Dear colleague,

A neutral donor in a uniform electric field should feel no net force. Yet if its electron is described by one Gaussian tied to the ion, the Hellmann–Feynman force on that ion comes out as the full force on the bare charge. Here is a worked problem that shows you where this force comes from and how it disappears when the centre of the Gaussian is allowed to float.

## The problem

Model a phosphorus donor in silicon as one electron in a single parabolic band, bound to a point ion of charge $Ze$, with $e>0$ and $Z=1$. I keep $Z$ in the formulas so that you can tell the ion's charge from the electron's. The host is a uniform dielectric continuum, and the data are:

- the static dielectric constant $\varepsilon_r$ = 11.7 (compiled value for Si at 300 K, Ioffe Institute);
- an assumed isotropic effective mass $m^*$ = 0.3 $m_e$;
- a uniform, static macroscopic field inside the silicon, $\mathcal E$ = 2000 V/cm, directed along $+z$.

All results belong to this model with its assumed mass. The ion sits on the $z$ axis at $z=R$. The electron's envelope function is one normalised s Gaussian centred on the same axis at $z=c$:

$$\phi(\mathbf r)=\left(\frac{2a}{\pi}\right)^{3/4}\exp\left(-a\,|\mathbf r-c\,\hat{\mathbf z}|^2\right),\qquad d=c-R .$$

I call the Gaussian *clamped* if $d=0$ at every position of the ion, and *floating* if $d$ is chosen to make the energy stationary.

**(a)** Find the best exponent $a$ and the energy at zero field.

**(b)** Find the constant $k$ of the force that restores the cloud to the ion, the displacement in the given field, and the polarisability.

**(c)** Find the Hellmann–Feynman force on the ion for the clamped and for the floating Gaussian, and compare each with the derivative of the energy.

**(d)** How closely must the centre be optimised if the error of the Hellmann–Feynman force is to stay below 1 percent of $e\mathcal E$?

**(e)** Compare the polarisability and the force with those of the same Hamiltonian without the restriction to a Gaussian.

## Units and Hamiltonian

With the electrostatic potential of the field written as $-\mathcal E z$, the Hamiltonian in SI units is

$$H=-\frac{\hbar^2}{2m^*}\nabla^2-\frac{Ze^2}{4\pi\varepsilon_0\varepsilon_r|\mathbf r-R\hat{\mathbf z}|}+e\mathcal E z-Ze\mathcal E R .$$

The last term is the energy of the ion in the field. By a force on the ion I mean one that follows from this Hamiltonian at fixed $\mathcal E$, counted positive along $+z$.

The effective mass and the dielectric constant are absorbed by the following units.

| Quantity | Unit | Value |
|---|---|---|
| length | $\ell_*=4\pi\varepsilon_0\varepsilon_r\hbar^2/(m^*e^2)$ | 2.06 nm |
| energy | $E_*=\hbar^2/(m^*\ell_*^2)$ | 59.6 meV |
| force | $f_*=E_*/\ell_*$ | 28.9 meV/nm |
| field | $\mathcal E_*=f_*/e$ | 2.89 × 10⁵ V/cm |

From here on the symbols $a$, $c$, $d$, $R$, $k$, the energies and the forces are pure numbers, and I multiply by the proper unit to give you a dimensional value. The scaled field is $F=\mathcal E/\mathcal E_*$ = 0.00692, and

$$H=-\tfrac12\nabla^2-\frac{Z}{|\mathbf r-R\hat{\mathbf z}|}+Fz-ZFR . \tag{1}$$

## The energy of the displaced Gaussian

Let $s$ be the distance from the centre of the Gaussian. The density is $\rho=(2a/\pi)^{3/2}e^{-2as^2}$, so that $\langle s^2\rangle=3/(4a)$ and $\langle z\rangle=c$. Since $|\nabla\phi|=2as\,\phi$, the kinetic energy is $2a^2\langle s^2\rangle=3a/2$.

For the Coulomb energy, divide the cloud into spherical shells about its centre. With $x=\sqrt{2a}\,|d|$, the fraction of the electron that lies closer to the centre than the ion does is

$$q(x)=\int_0^{|d|}4\pi s^2\rho\,ds=\operatorname{erf}x-\frac{2x}{\sqrt\pi}\,e^{-x^2}. \tag{2}$$

By Gauss's law these inner shells act on the ion as a point charge at the centre, while an outer shell of radius $s$ gives a constant potential proportional to $1/s$. The outer shells contribute

$$\int_{|d|}^\infty 4\pi s\rho\,ds=2\sqrt{\frac{2a}{\pi}}\;e^{-x^2},$$

which cancels the exponential term of $q/|d|$. The electron–ion energy is therefore

$$U(a,d)=-Z\,\frac{\operatorname{erf}\left(\sqrt{2a}\,d\right)}{d}, \tag{3}$$

an even function of $d$. The two field terms add up to $Fc-ZFR$, and with $c=R+d$ the expectation value of (1) becomes

$$W=\frac{3a}{2}+U(a,d)+Fd-(Z-1)FR . \tag{4}$$

For $F>0$ this falls without bound as $d\to-\infty$. By the optimised state I therefore mean the local minimum that develops continuously from the zero-field minimum.

## (a) Zero field

The series $\operatorname{erf}x=(2/\sqrt\pi)(x-x^3/3+\dots)$ turns (3) into

$$U=-2Z\sqrt{\frac{2a}{\pi}}+\frac43\,Za\sqrt{\frac{2a}{\pi}}\;d^2+O(d^4). \tag{5}$$

The coefficient of $d^2$ is positive, so at $F=0$ the minimum lies at $d=0$, where $W=3a/2-2Z\sqrt{2a/\pi}$. Setting the derivative $3/2-Z\sqrt{2/(\pi a)}$ to zero gives the best exponent and its energy:

$$\bar a=\frac{8Z^2}{9\pi},\qquad W_0=-\frac{4Z^2}{3\pi}. \tag{6}$$

For the donor, $\bar a/\ell_*^2$ = 0.0664 nm⁻² and $W_0E_*$ = −25.3 meV. The root-mean-square radius of the cloud is $\ell_*\sqrt{3/(4\bar a)}$ = 3.36 nm.

## (b) Restoring constant and polarisability

Writing the second term of (5) as $\tfrac12kd^2$ identifies the restoring constant,

$$k=\frac83\,Za\sqrt{\frac{2a}{\pi}} . \tag{7}$$

Because $U$ is even in $d$, the best exponent changes at order $d^2$, and we may keep $a=\bar a$ for the response linear in $F$. There $\sqrt{2\bar a/\pi}=4Z/(3\pi)$, so that $k=256Z^4/(81\pi^2)$.

The part of (4) that depends on $d$ is then $\tfrac12kd^2+Fd$. Its minimum lies at $d_1=-F/k$ and lowers the energy by $F^2/(2k)$. The electron has charge $-1$ in these units, so the induced dipole is $-d_1=F/k$, and the polarisability of the floating Gaussian is

$$\alpha_G=\frac1k=\frac{81\pi^2}{256\,Z^4}. \tag{8}$$

The unit of polarisability, defined as dipole moment per macroscopic field, is $e^2\ell_*^2/E_*=4\pi\varepsilon_0\varepsilon_r\ell_*^3$. With $e\mathcal E$ = 0.200 meV/nm, the dimensional results are:

- restoring constant: $\kappa=kE_*/\ell_*^2$ = 4.48 meV/nm², or 7.18 × 10⁻⁴ N/m;
- displacement: $d_1\ell_*=-e\mathcal E/\kappa$ = −0.04461 nm, against the field;
- polarisability: $e^2/\kappa$ = 3.57 × 10⁻³⁵ C m²/V;
- energy lowering: $\tfrac12(e\mathcal E)^2/\kappa$ = 0.00446 meV.

To see how well linear response serves at your field, we can solve both stationarity conditions without expanding. Differentiation of (3) gives

$$\frac{\partial U}{\partial a}=-Z\sqrt{\frac{2}{\pi a}}\;e^{-x^2},\qquad \frac{\partial U}{\partial d}=Z\,\frac{q(x)}{d^2}\,\operatorname{sgn}d . \tag{9}$$

The condition $\partial W/\partial a=0$ becomes $a=\bar a\,e^{-2x^2}$. The condition $\partial W/\partial d=0$ requires $d<0$ and $Zq/d^2=F$. Substituting $d^2=x^2/(2a)$ leaves one equation for $x$:

$$F=2Z\bar a\,e^{-2x^2}\,\frac{q(x)}{x^2}. \tag{10}$$

The root that tends to zero with $F$ is $x$ = 0.01627 at the given field. It corresponds to $d\,\ell_*$ = −0.04465 nm, whose magnitude exceeds the linear result by 0.095 percent.

## (c) The force on the ion

The Hellmann–Feynman force is the expectation value of $-\partial H/\partial R$:

$$f_{\rm HF}=ZF+Z\int\rho(\mathbf r)\,\frac{z-R}{|\mathbf r-R\hat{\mathbf z}|^3}\,d^3r .$$

The first term is the pull of the field on the ion, and the second is the pull of the cloud. By Gauss's law the second has magnitude $Zq/d^2$ and points towards the centre of the cloud, so by (9) it equals $\partial U/\partial d$. Equation (4) gives $\partial W/\partial d=\partial U/\partial d+F$, and hence

$$f_{\rm HF}=ZF+\frac{\partial U}{\partial d}=(Z-1)F+\frac{\partial W}{\partial d}. \tag{11}$$

This identity holds for every $a$, $d$ and $F$.

Now compare it with the slope of the energy. In (4) the position $R$ stands in the last term and nowhere else, so the optimised $a$ and $d$ do not depend on $R$. For the clamped and the floating Gaussian alike,

$$-\frac{dW}{dR}=(Z-1)F , \tag{12}$$

which is the net charge of ion plus electron times the field. The difference between (12) and (11) is the Pulay force, which arises because the basis function moves with the ion:

$$f_{\rm P}=-\frac{dW}{dR}-f_{\rm HF}=-\frac{\partial W}{\partial d}. \tag{13}$$

**Clamped Gaussian.** At $d=0$ the cloud is spherical about the ion and exerts no force on it. Then $\partial W/\partial d=F$, and

$$f_{\rm HF}=ZF,\qquad f_{\rm P}=-F . \tag{14}$$

You can obtain this Pulay force directly from the wavefunction. Put the ion at the origin, so that $\partial\phi/\partial c=2az\,\phi$, a p-type function. By parity the field-free Hamiltonian does not couple it to $\phi$, while the field term does:

$$f_{\rm P}=-2\left\langle\frac{\partial\phi}{\partial c}\right|H\left|\phi\right\rangle=-4aF\langle z^2\rangle=-F ,$$

since $\langle z^2\rangle=1/(4a)$. The term missing from the Hellmann–Feynman force is thus the force of the field on the electron. The constraint $d=0$ carries this force, and the Coulomb attraction passes none of it on to the ion.

**Floating Gaussian.** Now $\partial W/\partial d=0$, and (11) and (13) give

$$f_{\rm HF}=(Z-1)F,\qquad f_{\rm P}=0 . \tag{15}$$

The cloud moves until the ion's attraction balances the force of the field on it, and the reaction on the ion is $-F$. In SI units the Hellmann–Feynman force is $(Z-1)e\mathcal E$, against $Ze\mathcal E$ for the clamped Gaussian. The derivation used neither the expansion (5) nor the best exponent, so (15) holds for any $a$ and at any field for which the stationary centre exists.

For the donor, with the pull of the floating cloud evaluated from (9) at the root of (10), the forces are:

| Force on the ion (meV/nm) | Clamped | Floating |
|---|---|---|
| pull of the field | 0.200 | 0.200 |
| pull of the cloud | 0 | −0.200 |
| Hellmann–Feynman force (sum of the two pulls) | 0.200 | 0 |
| Pulay force | −0.200 | 0 |
| total, $-f_*\,dW/dR$ | 0 | 0 |

Without its Pulay term, the clamped calculation would report a force of 3.20 × 10⁻¹⁴ N on a neutral donor whose energy does not depend on its position.

The Hellmann–Feynman and Pulay forces cross at zero at the floating centre, $d\,\ell_*$ = −0.045 nm, when you plot (11) and (13) against the displacement with $a=\bar a$ and $\mathcal E$ = 2000 V/cm held fixed. Away from this point they grow almost linearly with opposite signs, reaching ±0.200 meV/nm for the clamped Gaussian at $d=0$. Their sum is zero at every displacement, but the Hellmann–Feynman force alone is correct only where the energy is stationary.

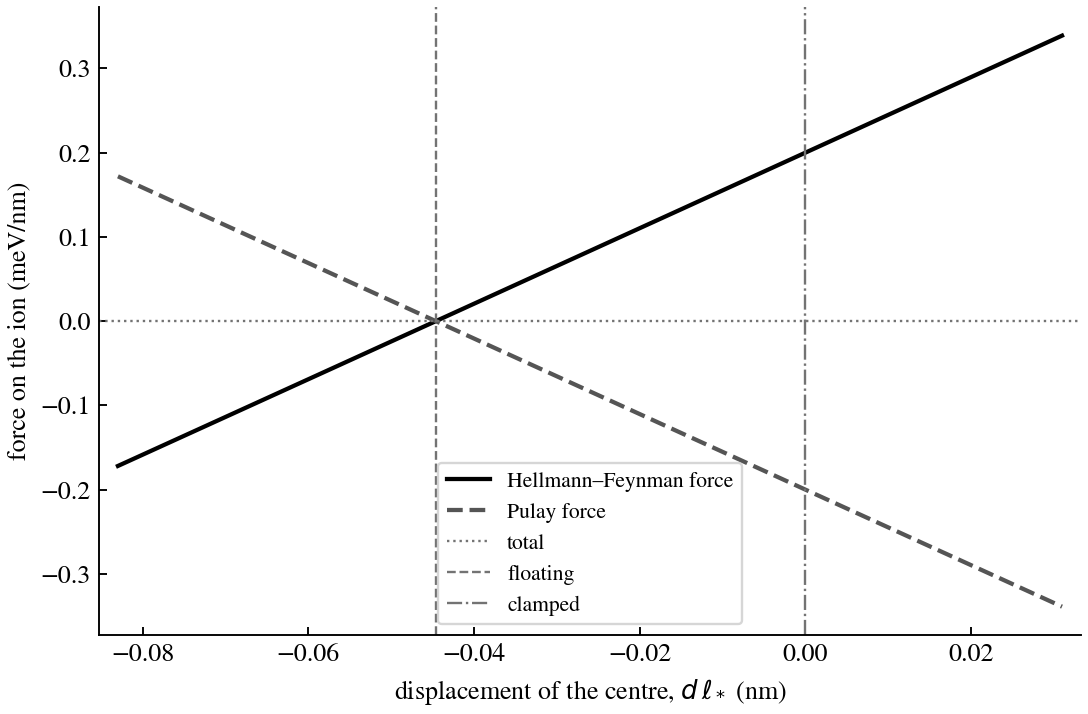

## (d) How far to converge the centre

Suppose that the optimisation stops at $d=d_1+\delta$, with $a=\bar a$. In the harmonic approximation of part (b), $\partial W/\partial d=k\delta$. By (11) the error of the Hellmann–Feynman force and the excess energy are

$$\Delta f=k\delta,\qquad \Delta W=\tfrac12k\delta^2=\frac{(\Delta f)^2}{2k}. \tag{16}$$

The force error is of first order in $\delta$, and the energy error is of second order. The requirement $|\Delta f|<\tau F$, with the relative tolerance $\tau$, is equivalent to each of

$$|\delta|<\tau\,|d_1|,\qquad \Delta W<\tau^2\,\frac{F^2}{2k}.$$

For $\tau$ = 1 percent, the centre must lie within 4.46 × 10⁻⁴ nm of its optimum, and the energy within 4.46 × 10⁻⁷ meV of its minimum. That energy tolerance is a fraction 1.8 × 10⁻⁸ of the zero-field binding energy $|W_0|$. Equation (11) also gives you a direct stopping rule: the remaining gradient $\partial W/\partial d$ is itself the force error.

## (e) Comparison with the unrestricted solution

Put the ion at the origin and let $H_0$ be (1) at $F=0$. Its ground state is $\psi_0=\sqrt{Z^3/\pi}\;e^{-Zr}$, with energy $E_0=-Z^2/2$, or −29.8 meV for the donor. Write the state to first order in the field as $(1+g)\psi_0$. The first-order equation $(H_0-E_0)\,g\psi_0=-Fz\,\psi_0$ reduces to

$$-\tfrac12\nabla^2g+Z\,\frac{\partial g}{\partial r}=-Fz .$$

Try $g=-Fz(A+Br)$. With $\nabla^2z=0$ and $\nabla^2(zr)=4z/r$, the terms in $z/r$ require $ZA=2B$, and the terms in $z$ require $2ZB=1$. Hence

$$g=-Fz\left(\frac1{Z^2}+\frac{r}{2Z}\right).$$

The averages in $\psi_0$ that we need are $\langle r^{-1}\rangle=Z$, $\langle r^2\rangle=3/Z^2$ and $\langle r^3\rangle=15/(2Z^3)$, and the angular average of $z^2$ is $r^2/3$. The induced dipole is $-2\langle zg\rangle$, which gives the polarisability

$$\alpha=\frac23\left(\frac{\langle r^2\rangle}{Z^2}+\frac{\langle r^3\rangle}{2Z}\right)=\frac{9}{2Z^4}. \tag{17}$$

For the donor this is 5.15 × 10⁻³⁵ C m²/V. To the same order, the pull of this cloud on the ion is

$$2Z\left\langle\frac{zg}{r^3}\right\rangle=-\frac{2ZF}{3}\left(\frac{\langle r^{-1}\rangle}{Z^2}+\frac1{2Z}\right)=-F ,$$

so the Hellmann–Feynman force is again $(Z-1)F$.

The floating Gaussian therefore gives the same force as the unrestricted solution, while it recovers a fraction $W_0/E_0=8/(3\pi)$ = 0.849 of the binding energy and a fraction $\alpha_G/\alpha=9\pi^2/128$ = 0.694 of the polarisability. Both fractions are independent of $Z$, $m^*$ and $\varepsilon_r$. By (11), a vanishing Hellmann–Feynman force on the neutral donor tells you that the energy is stationary with respect to the centre of the Gaussian. It does not certify the quadratic Stark shift $-\tfrac12\alpha F^2$, whose magnitude the floating Gaussian underestimates in this model by 30.6 percent.